Dear colleague,

If the phosphorus-doped silicon cathode of your p-i-n diode is thick and its holes are lost by Auger recombination, its recombination parameter is
\begin{equation}
h=\sqrt{DC}\,\exp\!\left(\frac{\Delta E_g}{kT}\right),
\label{result}
\end{equation}
where $D$ is the hole diffusivity in the cathode, $C$ the Auger coefficient and $\Delta E_g$ the apparent band-gap narrowing defined below. The donor density does not appear explicitly. I derive this first from the diffusion equation and then from the probability that a single hole finds its way back out of the cathode. After that I set out what each route assumes and what follows for a series of cathodes with different doping.

\section*{Conventions and common premises}

The diode is one-dimensional, in a steady state and at a uniform temperature $T$; $q$ is the elementary charge and $k$ is Boltzmann's constant. The neutral cathode, which is the emitter of electrons, occupies $x>0$, and forward current flows towards positive $x$. A thin transition layer, in which I assume no recombination, separates it from the lightly doped base. The cathode contains a uniform density $N$ of donors, all ionised. Its hole density $p$ is much smaller than $N$, so I set its electron density equal to $N$, and I assume that no field acts on the holes at $x>0$.

Let $n_b$ and $p_b$ be the carrier densities on the base side of the transition layer, and $n_i$ the intrinsic density of the base. The hole current density entering the cathode defines $h$ through
\begin{equation}
J_p=qh\,(n_bp_b-n_i^2).
\label{def}
\end{equation}
The unit of $h$ is $\mathrm{cm^4/s}$. In a conductivity-modulated base $n_b=p_b\gg n_i$, and the definition becomes $J_p=qhp_b^2$.

The Auger process involves two electrons and one hole and removes $CN^2p$ holes per unit volume and time. Each hole therefore recombines at the rate
\begin{equation}
r=\frac{1}{\tau}=CN^2 .
\label{rate}
\end{equation}
The inverse process is driven by the cathode electrons, whose density does not change with bias. By detailed balance it generates holes at the rate $rp_0$ per unit volume, where $p_0$ is the equilibrium hole density, and the net recombination rate is $r(p-p_0)$.

I take parabolic bands with the same effective densities of states $N_c$ and $N_v$ in both regions. The gap is $E_g$ in the base and $E_g-\delta$ in the cathode, where the band edges are shifted rigidly. Superscripts $b$ and $e$ mark the band edges of base and emitter. Both carriers in the base, and the holes in the cathode, obey Boltzmann statistics, so that $n_i^2=N_cN_v\exp(-E_g/kT)$. The cathode electrons may be degenerate:
\begin{equation}
N=N_c\,\mathcal F_{1/2}(\eta),\qquad
\mathcal F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{y^j\,dy}{1+\exp(y-\eta)},
\label{fermi}
\end{equation}
with $\eta=(E_{Fn}-E_c^e)/kT$. I assume that the electron quasi-Fermi level $E_{Fn}$ is constant across the transition layer. The apparent narrowing is defined as
\begin{equation}
\Delta E_g=\delta-kT\left[\eta-\ln\frac{N}{N_c}\right].
\label{apparent}
\end{equation}
The product $\mathcal F_{1/2}(\eta)\exp(-\eta)$ has an integrand proportional to $1/[\exp(\eta)+\exp(y)]$, so it tends to one as $\eta\to-\infty$ and decreases as $\eta$ rises. The bracket in Eq.~\eqref{apparent} is minus its logarithm, and is therefore positive and increasing. Thus $\Delta E_g$ equals the true narrowing $\delta$ in the non-degenerate limit and is smaller than $\delta$ when degeneracy sets in.

\section*{First route: the diffusion equation}

Here I find the hole profile in the cathode and take its slope at the edge. For the boundary value I assume that the hole quasi-Fermi level $E_{Fp}$ is also constant across the transition layer. On the base side,
\begin{equation}
n_bp_b=n_i^2\exp\!\left(\frac{E_{Fn}-E_{Fp}}{kT}\right).
\label{massbase}
\end{equation}
On the cathode side the valence-band edge is $E_v^e=E_{Fn}-kT\eta-E_g+\delta$, and the hole density is $p(0)=N_v\exp[(E_v^e-E_{Fp})/kT]$. Multiplying by $N$ and collecting the factors gives
\begin{equation}
Np(0)=n_i^2\,\frac{N}{N_c}\exp\!\left(\frac{\delta}{kT}-\eta\right)\exp\!\left(\frac{E_{Fn}-E_{Fp}}{kT}\right)
=n_bp_b\exp\!\left(\frac{\Delta E_g}{kT}\right),
\label{masscath}
\end{equation}
where the last step uses Eqs.~\eqref{apparent} and \eqref{massbase}. In equilibrium $n_bp_b=n_i^2$, and the same relation gives $p_0$. The excess density $u=p-p_0$ therefore starts from
\begin{equation}
u(0)=\frac{n_bp_b-n_i^2}{N}\exp\!\left(\frac{\Delta E_g}{kT}\right).
\label{edge}
\end{equation}

Inside the cathode the hole flux is $-D\,du/dx$ by Fick's law. Its divergence balances the net recombination:
\begin{equation}
D\,\frac{d^2u}{dx^2}=CN^2u .
\label{diffusion}
\end{equation}
The solutions are $\exp(\pm x/L)$, with
\begin{equation}
L=\sqrt{D\tau}=\frac{1}{N}\sqrt{\frac{D}{C}} .
\label{length}
\end{equation}
In a cathode that extends to infinity the growing solution is excluded, and $u=u(0)\exp(-x/L)$. The current at the edge is
\begin{equation}
J_p=\frac{qD}{L}\,u(0)=q\,\frac{D}{LN}\exp\!\left(\frac{\Delta E_g}{kT}\right)(n_bp_b-n_i^2).
\label{current}
\end{equation}
By Eq.~\eqref{length}, $D/(LN)=\sqrt{DC}$, and comparison with Eq.~\eqref{def} gives Eq.~\eqref{result}.

The cancellation of $N$ can be read from the product $LN=\sqrt{D/C}$, the number of donors per unit area within one diffusion length. At fixed $D$, $C$ and $\Delta E_g$, doubling the doping halves the hole density at the edge, but it also halves the distance over which that density decays. The slope at the edge, and with it the current, stays the same.

\section*{Second route: the fate of one hole}

Here I count the holes that enter the cathode and multiply by the probability that one of them fails to come back. The argument needs neither a diffusion equation nor a hole quasi-Fermi level in the cathode.

A hole that leaves the base must climb the step $B=E_v^b-E_v^e$ in the valence-band edge. The electron densities fix the two conduction-band edges, $E_c^b=E_{Fn}+kT\ln(N_c/n_b)$ and $E_c^e=E_{Fn}-kT\eta$. Subtracting the respective gaps gives
\begin{equation}
B=kT\ln\frac{N_c}{n_b}+kT\eta-\delta=kT\ln\frac{N}{n_b}-\Delta E_g .
\label{barrier}
\end{equation}
I assume that $B$ is positive, that the band edge varies monotonically, and that holes cross the transition layer classically and without collisions. Those arriving from the base have a Maxwell distribution with effective mass $m$. If $v$ is the mean of $|v_x|$ in that distribution, their flux is $p_bv/2$. The fraction of this flux with enough energy to pass is
\begin{equation}
\frac{\int_{\sqrt{2B/m}}^\infty v_x\exp(-mv_x^2/2kT)\,dv_x}{\int_0^\infty v_x\exp(-mv_x^2/2kT)\,dv_x}=\exp\!\left(-\frac{B}{kT}\right),
\end{equation}
so the flux entering the cathode is
\begin{equation}
\Phi_{\mathrm{in}}=\frac{v}{2}\,\frac{n_bp_b}{N}\exp\!\left(\frac{\Delta E_g}{kT}\right).
\label{inflow}
\end{equation}

For the motion inside the cathode I adopt a two-stream model. A hole travels with velocity $+v$ or $-v$, reverses its direction at random with rate $\nu$, and recombines with rate $r$. Each reversal changes the velocity by twice its value, so in the absence of recombination the velocity autocorrelation is $v^2\exp(-2\nu t)$. The Green--Kubo relation then connects the model to the diffusivity:
\begin{equation}
D=\int_0^\infty v^2\exp(-2\nu t)\,dt=\frac{v^2}{2\nu}.
\label{kubo}
\end{equation}

Let $R$ be the probability that an entering hole returns to $x=0$, from where it falls back into the base. A uniform half-space is unchanged when a slice of the same material, of thickness $v\,dt$, is added to its front, so $R$ is unchanged too. To first order in $dt$ there are three ways of returning from the enlarged cathode. The hole may reverse in the slice on its way in, with probability $\nu\,dt$. It may cross the slice, be returned by the material behind it and cross the slice again, with probability $[1-2(\nu+r)\,dt]R$. Finally, it may be returned, reverse in the slice on its way out, and be returned a second time, with probability $\nu R^2\,dt$. These three probabilities add up to $R$, so the terms in $dt$ must cancel:
\begin{equation}
\nu(1+R^2)=2(\nu+r)R,\qquad\text{or}\qquad \nu(1-R)^2=2rR .
\label{return}
\end{equation}
Introduce the small-loss parameter
\begin{equation}
\epsilon=\sqrt{\frac{r}{2\nu}}=\frac{N\sqrt{DC}}{v},
\label{epsilon}
\end{equation}
whose second form follows from Eqs.~\eqref{rate} and \eqref{kubo}. The two roots of Eq.~\eqref{return} have product one, and the probability is the root below one. It obeys $1-R=2\epsilon\sqrt R$, a quadratic equation for $\sqrt R$, with the solution
\begin{equation}
\sqrt R=\sqrt{1+\epsilon^2}-\epsilon,\qquad
1-R=2\epsilon\left(\sqrt{1+\epsilon^2}-\epsilon\right).
\label{loss}
\end{equation}

The cathode thus absorbs the flux $(1-R)\Phi_{\mathrm{in}}$. It also emits holes generated inside it, at a rate independent of bias. The net flux vanishes in equilibrium, so the emitted flux equals $(1-R)\Phi_{\mathrm{in}}$ evaluated at $n_bp_b=n_i^2$. The difference of the two has the form of Eq.~\eqref{def}, with
\begin{equation}
h=\frac{v(1-R)}{2N}\exp\!\left(\frac{\Delta E_g}{kT}\right)
=\sqrt{DC}\,\exp\!\left(\frac{\Delta E_g}{kT}\right)\left(\sqrt{1+\epsilon^2}-\epsilon\right).
\label{kinetic}
\end{equation}
For $\epsilon\to0$ the speed $v$ drops out and we recover Eq.~\eqref{result}. In this picture the barrier admits a flux proportional to $1/N$, while the probability of losing an admitted hole, $2\epsilon$ to leading order, is proportional to $N$. The narrowing enters by lowering the barrier.

\section*{What each route assumes}

Both routes use the common premises: a uniform, field-free cathode at low injection, rigid parabolic bands, a constant electron quasi-Fermi level and no recombination in the transition layer. Their agreement therefore does not test those premises. In both, full ionisation serves to identify the electron density with the donor density. If some donors stay neutral and the recombination rate is $Cn^2$, with $n$ the free-electron density, then $n$ replaces $N$ in every step and cancels in the same way.

Both routes also use Eq.~\eqref{rate}. If traps add a recombination channel with lifetime $\tau_t$, the rate becomes $r=CN^2+1/\tau_t$. The prefactor in either derivation is $\sqrt{Dr}/N$ (for $\epsilon\to0$ in the second), so
\begin{equation}
h=\sqrt{DC}\,\exp\!\left(\frac{\Delta E_g}{kT}\right)\sqrt{1+\frac{N_*^2}{N^2}},\qquad N_*=\frac{1}{\sqrt{C\tau_t}} .
\label{traps}
\end{equation}
For $N\ll N_*$ and fixed $\tau_t$ the prefactor falls as $1/N$, and heavier doping lowers it. The Auger limit is $N\gg N_*$, where this gain has run out.

The first route assumes in addition that Fick's law holds up to the edge of the cathode and that the hole quasi-Fermi level does not drop across the transition layer. It needs no model of the collisions, and it can say what ``thick'' means. Put a contact at $x=W$ with recombination velocity $S$, so that $-D\,du/dx=Su$ there. Writing $u=u(0)[\cosh(x/L)-A\sinh(x/L)]$ multiplies the current of Eq.~\eqref{current} by $A$, and the contact condition gives
\begin{equation}
A=\frac{\sigma+\tanh(W/L)}{1+\sigma\tanh(W/L)},\qquad \sigma=\frac{SL}{D}.
\label{thick}
\end{equation}
As $\sigma$ runs from zero to infinity, $A$ rises monotonically from $\tanh(W/L)$ to $\coth(W/L)$. Whatever the contact, Eq.~\eqref{result} is therefore recovered for $W\gg L$. By Eq.~\eqref{length} this is a condition on the dose: $NW\gg\sqrt{D/C}$.

The second route assumes instead a positive, monotonic barrier crossed without collisions, a Maxwellian supply from the base, and a single speed with memoryless reversals in the cathode. It needs the half-space from the start, because the invariance argument rests on it. In return it shows when the first route's extra premises hold within this model. The two streams add up to an excess density at the edge that is $(1+R)/2$ times the value in Eq.~\eqref{edge}, so that boundary value is recovered as $R\to1$. The last factor of Eq.~\eqref{kinetic} lies between $1-\epsilon$ and one, because $1<\sqrt{1+\epsilon^2}<1+\epsilon$. The two routes thus differ by a fraction smaller than $\epsilon$, and they agree when a hole reverses direction many times in one lifetime.

\section*{Consequences for your doping series}

At total current density $J$ and high injection in the base, the injection efficiency of the cathode is $(J-J_p)/J=1-qhp_b^2/J$. At given $J$ and $p_b$ it falls as $h$ rises. The electron current $J-J_p$ feeds recombination in the base and the anode and cannot be negative under forward bias, so the plasma density next to the cathode is bounded:
\begin{equation}
p_b\le p_{\max}=\sqrt{\frac{J}{qh}}=\sqrt{\frac{J}{q}}\,(DC)^{-1/4}\exp\!\left(-\frac{\Delta E_g}{2kT}\right).
\label{bound}
\end{equation}
Doping changes this bound through $D$, $C$ and $\Delta E_g$. Since $d\mathcal F_{1/2}/d\eta=\mathcal F_{-1/2}$, Eqs.~\eqref{result}, \eqref{fermi} and \eqref{apparent} give
\begin{equation}
\frac{d\ln h}{d\ln N}=\frac12\,\frac{d\ln(DC)}{d\ln N}+\frac{1}{kT}\frac{d\delta}{d\ln N}-\left[\frac{\mathcal F_{1/2}(\eta)}{\mathcal F_{-1/2}(\eta)}-1\right].
\label{slope}
\end{equation}
A narrowing that grows with doping raises $h$, and degeneracy lowers it. At constant $DC$, heavier doping makes injection worse when the narrowing term exceeds the bracket.

For numbers I use a model of your cathode at $T=300$~K, and the results belong to that model. I assume constant values $D=2\ \mathrm{cm^2/s}$, $C=3 \times 10^{-31}\ \mathrm{cm^6/s}$ and $N_c=3 \times 10^{19}\ \mathrm{cm^{-3}}$. I also assume a narrowing law $\delta=\delta_1(N/N_1)^{1/3}$, with $\delta_1=60$~meV and $N_1=10^{19}\ \mathrm{cm^{-3}}$. The prefactor is then $\sqrt{DC}=7.75 \times 10^{-16}\ \mathrm{cm^4/s}$, and the dose scale is $\sqrt{D/C}=2.58 \times 10^{15}\ \mathrm{cm^{-2}}$. At $J=100\ \mathrm{A/cm^2}$, Eqs.~\eqref{apparent}, \eqref{length}, \eqref{result} and \eqref{bound} give the following values.

\begin{center}
\begin{tabular}{cccccc}
$N$ ($\mathrm{cm^{-3}}$) & $\delta$ (meV) & $\Delta E_g$ (meV) & $L$ ($\mu$m) & $h$ ($\mathrm{cm^4/s}$) & $p_{\max}$ ($\mathrm{cm^{-3}}$)\\
\hline
$10^{19}$ & $60.0$ & $57.0$ & $2.58$ & $7.02 \times 10^{-15}$ & $2.98 \times 10^{17}$\\
$3 \times 10^{19}$ & $86.5$ & $77.5$ & $0.861$ & $1.55 \times 10^{-14}$ & $2.00 \times 10^{17}$\\
$10^{20}$ & $129.3$ & $100.1$ & $0.258$ & $3.72 \times 10^{-14}$ & $1.30 \times 10^{17}$
\end{tabular}
\end{center}

Some of the premises can be checked on these three model cathodes. Even at $p_b=p_{\max}$, the ratio $p(0)/N$ is at most $0.0081$ and the barrier $B$ is at least $34$~meV. For a thickness $W=10\ \mu$m, the factor $A$ differs from one by at most $0.087$ per cent, whatever the contact. An assumed trap lifetime $\tau_t=1000$~ns gives $N_*=1.8 \times 10^{18}\ \mathrm{cm^{-3}}$ and raises $h$ by at most $1.7$ per cent. All four extremes occur at the lightest doping. With an assumed speed $v=10^{7}\ \mathrm{cm/s}$, the two routes differ most at the heaviest doping, by $0.77$ per cent.

At the heaviest doping the narrowing term in Eq.~\eqref{slope} is $1.67$ and the degeneracy bracket is $1.08$, so $h$ is still rising there. From the first row to the last, a tenfold increase in doping leaves $\sqrt{DC}$ unchanged, multiplies $h$ by $5.3$ through the apparent narrowing, and lowers the bound on the plasma density to $0.43$ of its initial value.

The competition between narrowing and degeneracy in Eq.~\eqref{slope} is shown in the figure, which plots $h$ against $N$ for a thick model cathode at low injection, with $T=300$~K and constant $D$ and $C$; the curves use the Joyce--Dixon series in $N/N_c$ for the bracket in Eq.~\eqref{apparent}, and the points are the tabulated values. Narrowing lifts $h$ ever further above $\sqrt{DC}$, while degeneracy holds it below the curve for $\Delta E_g=\delta$, by a factor of 3.1 at the heaviest tabulated doping. With traps of lifetime $\tau_t=1000$~ns, Eq.~\eqref{traps} gives a shallow minimum near $N_*$ and joins the Auger limit for $N\gg N_*$.

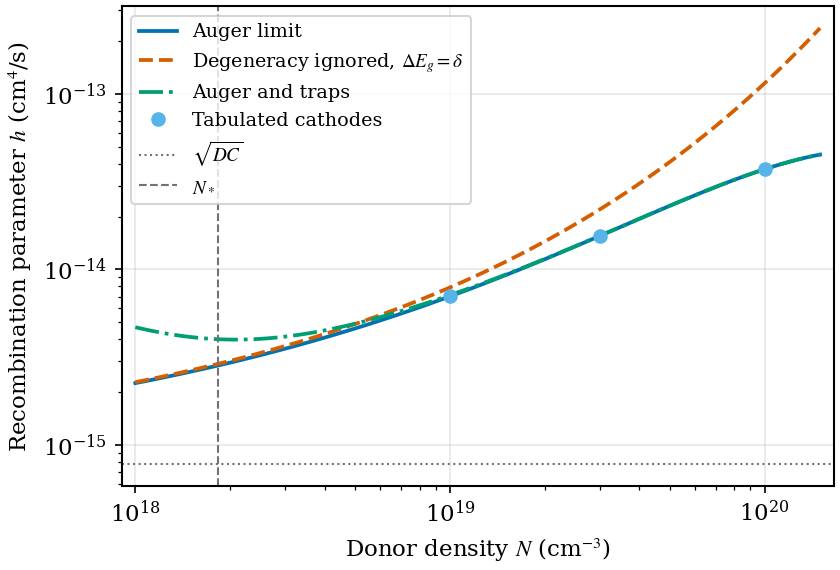

